Minimum equilibrium vapour pressure over a III-V compound

Conventions. I write III for the group-III element, V for the group-V element and AB for the solid compound with one III atom per V atom. The vapour holds III atoms at partial pressure x = p_III and V₂ molecules at partial pressure y = p_V2; Problem 3 adds V₄. All gases are ideal, the temperature T is uniform, and the total pressure P is the sum of the partial pressures. I treat AB as a line compound: its composition is fixed, and its chemical potential depends on T alone. "Vapour of the solid's composition" means equal numbers of III and V atoms in the vapour, counted as atoms and not as molecules.

PROBLEM 1. The constraint set by the solid

Solid AB is in equilibrium with its vapour. Find the relation between x and y at fixed T, and express both pressures through the atomic ratio r = (III atoms)/(V atoms) in the vapour.

Solution. The reaction is

AB(s) ⇌ III(g) + ½ V₂(g).

Equilibrium requires μ_AB = μ_III + ½ μ_V2. For each ideal gas I use

μ_i = μ_i°(T) + RT ln(p_i/p°),

where p° is the standard pressure. Inserting both gases and collecting the logarithms gives

RT ln[x y^(1/2)/p°^(3/2)] = μ_AB − μ_III° − ½ μ_V2°.

The right-hand side depends on T alone. Hence

x y^(1/2) = K(T),  K = p°^(3/2) exp[(μ_AB − μ_III° − ½ μ_V2°)/(RT)].

In this convention K has the dimension pressure^(3/2). Squaring the relation gives

y = K²/x².

One free variable is left at fixed T. Doubling x divides y by 4.

Each V₂ molecule carries two V atoms, so at common volume and temperature r = x/(2y). With y = K²/x² this becomes r = x³/(2K²), and therefore

x = (2rK²)^(1/3),  y = x/(2r).

Every r > 0 gives one pair (x, y). The solid by itself does not choose r. That choice comes from the contents of the vessel, which I take up in Problem 5.

PROBLEM 2. The least total pressure

Find the least value of P = x + y on the curve x y^(1/2) = K, and the partial pressures there.

Solution. I eliminate y:

P(x) = x + K²/x²,  x > 0.

The first two derivatives are

P′(x) = 1 − 2K²/x³,  P″(x) = 6K²/x⁴.

P″ is positive for every x > 0, so a stationary point is the global minimum. Setting P′ = 0 gives

x* = (2K²)^(1/3).

At this point K² = x*³/2, so

y* = K²/x*² = x*/2.

Thus p_III = 2 p_V2. The atomic ratio is r = x*/(2y*) = 1, which is the composition of the solid. The total pressure is

P_min = x* + x*/2 = (3/2)(2K²)^(1/3).

To bring the factor into the root I use (1/2)³ = 1/8:

P_min = 3 (2K²/8)^(1/3) = 3 (K²/4)^(1/3) = 3 (K/2)^(2/3).

A second route uses no derivative. I split the III pressure into two equal parts and apply the inequality between arithmetic and geometric means to three positive numbers:

x/2 + x/2 + y ≥ 3 (x²y/4)^(1/3) = 3 (K²/4)^(1/3).

Equality holds when the three numbers are equal, x/2 = y. The split into halves shows where the factor 2 between the partial pressures comes from: K² contains x twice and y once.

PROBLEM 3. Does the composition rule survive V₄ molecules?

Let the vapour also hold V₄, in equilibrium with V₂ through 2 V₂ ⇌ V₄. Find the condition for least total pressure and compare the minimum with that of Problem 2 at the same K.

Solution. Mass action for the ideal gases gives p_V4 = B y², with B > 0 a function of T. I choose t = y^(1/2) as variable. Then

x = K/t,  y = t²,  p_V4 = B t⁴,

and the total pressure is

P₄(t) = K/t + t² + B t⁴.

I differentiate with respect to ln t, which multiplies each power of t by its exponent:

dP₄/d(ln t) = −K/t + 2t² + 4B t⁴ = −p_III + 2 p_V2 + 4 p_V4.

The stationary point therefore satisfies

p_III = 2 p_V2 + 4 p_V4.

The left side counts III atoms and the right side counts V atoms, both per unit volume and in units of 1/(RT). The vapour again has the solid's composition.

The second derivative with respect to ln t is K/t + 4t² + 16B t⁴, which is positive. P₄ also grows without bound for t → 0 and for t → ∞. There is one stationary point, and it is the global minimum.

The relation p_III = 2 p_V2 and the value 3(K/2)^(2/3) belong to the vapour without V₄. With V₄ present,

P₄(t) = [K/t + t²] + B t⁴ > K/t + t² ≥ 3 (K/2)^(2/3)

for every t > 0, so the minimum lies higher at the same K. From here on I return to a vapour of III and V₂.

PROBLEM 4. The price of a vapour off composition

Express P/P_min through the atomic ratio r. Evaluate it for r = 1/8 and r = 8, and expand it near r = 1.

Solution. From Problem 1, x = (2rK²)^(1/3) = r^(1/3) x*. The constraint y = K²/x² then gives y = r^(−2/3) y*. Since x* = (2/3)P_min and y* = (1/3)P_min,

P/P_min = [2 r^(1/3) + r^(−2/3)]/3.

K has dropped out. The two requested cases are

r = 1/8:  P/P_min = (1 + 4)/3 = 5/3,
r = 8:  P/P_min = (4 + 1/4)/3 = 17/12.

The same factor of 8 in composition costs more pressure on the V-rich side than on the III-rich side.

Near r = 1 I put w = ln r. Then

P/P_min = [2 exp(w/3) + exp(−2w/3)]/3.

The linear terms are 2w/3 and −2w/3, and they cancel. The quadratic terms are w²/9 and 2w²/9, whose sum divided by 3 is w²/9. So

P/P_min = 1 + (ln r)²/9 + O((ln r)³).

The first-order change of pressure vanishes at the solid's composition.

PROBLEM 5. Which vapour does a closed ampoule choose?

An ampoule with vapour volume V_g is charged with AB and, if wanted, with extra III or V. Solid AB remains at temperature T. Liquid III may form; I take it as pure III with saturation pressure p_s(T), and I assume that no condensed phase of pure V forms. Find the equilibrium state for a charge with equal numbers of III and V atoms, and the least stable pressure over all charges.

Solution. Let e be the amount of III atoms minus the amount of V atoms in the whole ampoule, in moles. The solid contributes nothing to this difference. If n_L is the amount of liquid III,

e = n_L + (x − 2y) V_g/(RT).

First I exclude the liquid, n_L = 0. With y = K²/x² the balance for e = 0 is

x − 2K²/x² = 0.

Its left side rises steadily with x, so it has one root, x = x* = (2K²)^(1/3). The stoichiometric charge without liquid sits at the pressure minimum of Problem 2.

Next I compare this state with the liquid. For x > p_s the chemical potential of III in the vapour exceeds that in the liquid by RT ln(x/p_s). At the fixed temperature and volume of the ampoule, condensation then lowers the Helmholtz energy, so a stable state needs x ≤ p_s. Two cases follow for e = 0.

Case A, x* ≤ p_s. The state without liquid is stable, and P = 3(K/2)^(2/3).

Case B, x* > p_s. Liquid forms and holds x at p_s. Then

y_e = K²/p_s²,  P_e = p_s + K²/p_s²,
n_L = (2y_e − p_s) V_g/(RT).

This amount is positive because 2K² = x*³ > p_s³.

For the least stable pressure over all charges I look at P(x) on the interval 0 < x ≤ p_s. In case A the interval contains x*, and the least pressure is P_min. In case B every allowed x lies below x*, where P′(x) < 0. P falls up to the end of the interval, so the least stable pressure is P_e, and P_min remains a lower bound that no stable state reaches.

The two cases are separated by x* = p_s, that is by

K_c = p_s^(3/2)/√2.

Case A holds for K ≤ K_c, case B for K > K_c.

PROBLEM 6. GaAs in a closed ampoule at 1100 K

I charge an ampoule of vapour volume 10 cm³ with 1 mmol of stoichiometric GaAs and hold it at 1100 K. I use a model of GaAs with a vapour of Ga and As₂. For this temperature I assume K = 0.003 Pa^(3/2) and a saturation pressure p_s = 0.01 Pa over liquid Ga. Find the minimum pressure given by the composition rule, decide whether it is stable, and find the equilibrium state of the ampoule.

Solution. The composition rule gives

p_Ga = (2K²)^(1/3) = 0.0262 Pa,
p_As2 = p_Ga/2 = 0.0131 Pa,
P_min = 3 (K/2)^(2/3) = 0.0393 Pa.

This is the pressure in the ampoule as long as no liquid Ga forms.

Now the stability test. The ratio p_Ga/p_s is 2.62, which is above 1. The vapour at the minimum is supersaturated with Ga, and the model ampoule belongs to case B. The same follows from K_c = 7.07 × 10⁻⁴ Pa^(3/2), which is smaller than the assumed K.

In full equilibrium liquid Ga is present and fixes the Ga pressure:

p_Ga = p_s = 0.01 Pa,
p_As2 = K²/p_s² = 0.0900 Pa,
P_e = 0.100 Pa.

The atomic ratio of this vapour is r = p_Ga/(2 p_As2) = 0.0556. Problem 4 turns it into P_e/P_min = 2.54, in agreement with the direct quotient of the two pressures.

The vapour holds more As than Ga, and the liquid holds the missing Ga:

n_L = (2 p_As2 − p_Ga) V_g/(RT) = 1.86 × 10⁻¹⁰ mol.

The As in the vapour amounts to 1.97 × 10⁻¹⁰ mol. This is less than the charge, so solid GaAs remains, as the derivation requires.

The balance of Problem 5 also tells me what extra material does. Added Ga joins the liquid and leaves both partial pressures unchanged. Added As first reacts with the liquid Ga to form solid GaAs, again at unchanged pressure, until 1.86 × 10⁻¹⁰ mol of As atoms has been added. Any further As lowers p_Ga below p_s, and because P′(x) < 0 there, the total pressure rises.

The minimum of the total pressure lies at p_Ga = 0.0262 Pa, above the saturation pressure p_s = 0.01 Pa at which liquid Ga forms. The figure shows P and its two parts, p_Ga and p_As2, along the equilibrium curve of solid GaAs, with T = 1100 K and K = 0.003 Pa^(3/2) held fixed. Stable states lie at or to the left of p_s, where As₂ makes up most of the pressure and P falls all the way to the saturation line.

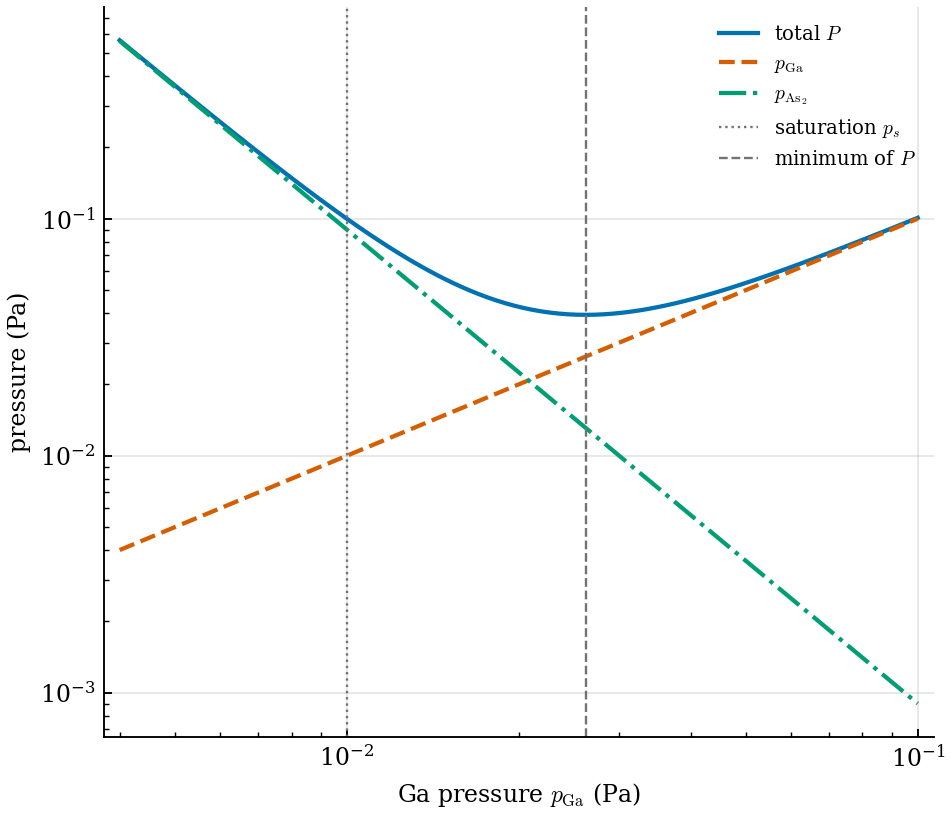

For the model ampoule the results are therefore P_min = 0.0393 Pa for solid and vapour without liquid, at p_Ga = 2 p_As2, and P_e = 0.100 Pa as the least pressure in full equilibrium with solid present. Both values rest on the assumed K, and the second also on the assumed p_s.